An electron with wave number $k=0.5$ bohr⁻¹ passes a fixed proton, treated without relativity. Its radial wave $F_l(\rho)$, with $\rho=kr$, has unit amplitude far away. An exact step raises the angular momentum by one at the same energy: $-F_{l-1}'+S_lF_{l-1}=R_lF_l$, where $S_l=l/\rho-Z/(kl)$ and $R_l=\sqrt{1+(Z/kl)^2}$. The Coulomb phase $\sigma_l$ is what remains of the far phase shift after the centrifugal $-l\pi/2$ is split off.

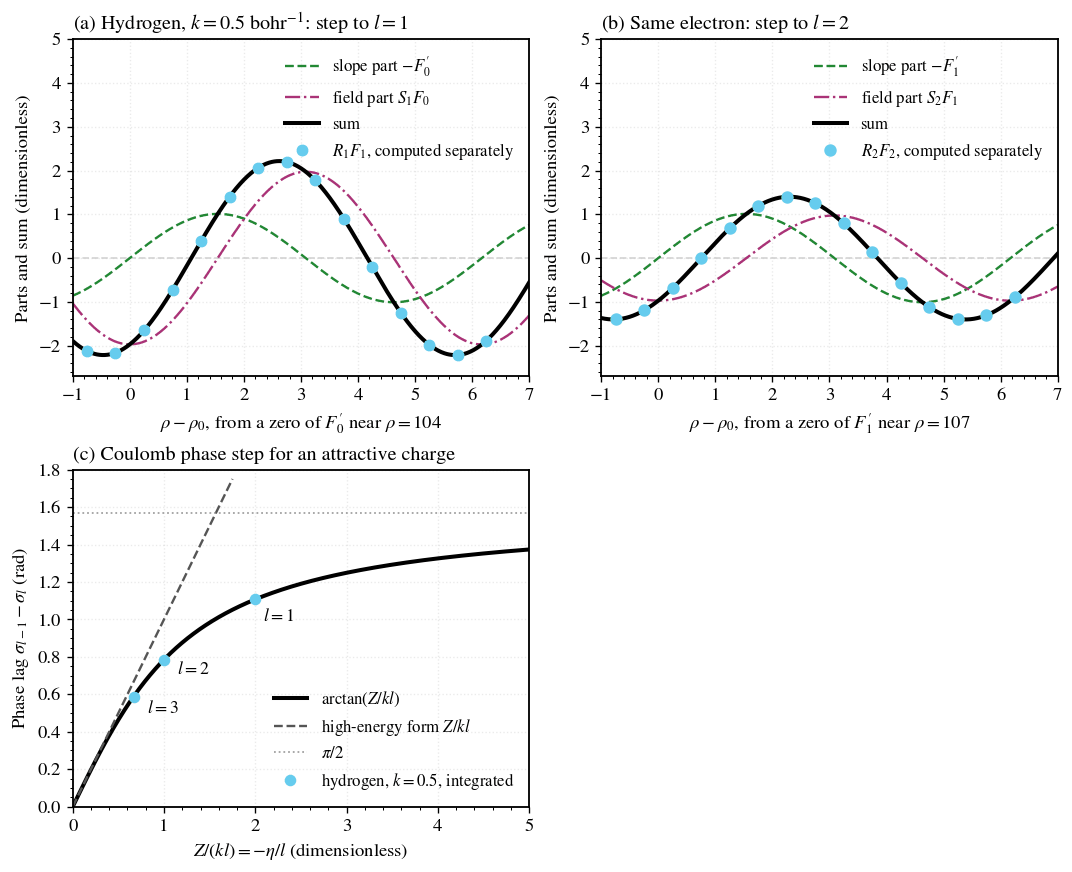

**(a), at $\rho-\rho_0=0$.** Green crosses zero where magenta bottoms out. The two parts are a quarter cycle apart, so their amplitudes add like the legs of a right triangle. The green leg is 1. Read the magenta leg at its crest near 3, and Pythagoras gives the height of the black crest.

**(a), from the green crest to the black crest.** This sideways distance is the triangle's angle: one unit of $\rho$ is nearly one radian here. Measure it, then compare it with the height of the $l=1$ point in (c). They should agree within about 5%, the residue of working at finite $\rho$.

**(b), the green and magenta crests.** The slope part has kept its size, while the field part has halved, because its far amplitude is $Z/(kl)$. The legs are now almost equal, which sets the angle near $45^\circ$. Look for the black crest midway between the other two.

**(c), where the dashed line passes the dotted one.** The solid curve cannot follow. A longer field leg turns the triangle towards a right angle but never past it, so each step in $l$ costs less than $\pi/2$.

**(c), at 4 on the horizontal axis: a new case.** Replace the proton by a bare helium nucleus, $Z=2$, and keep $k$. The step to $l=1$ now sits here. Read its lag from the solid curve; the black wave would have amplitude $\sqrt{1+4^2}\approx4.1$. Which helium step lands on hydrogen's $l=1$ point? The one to $l=2$, since only $Z/(kl)$ counts. A screened ion, whose potential is not purely $1/r$, has no such ladder.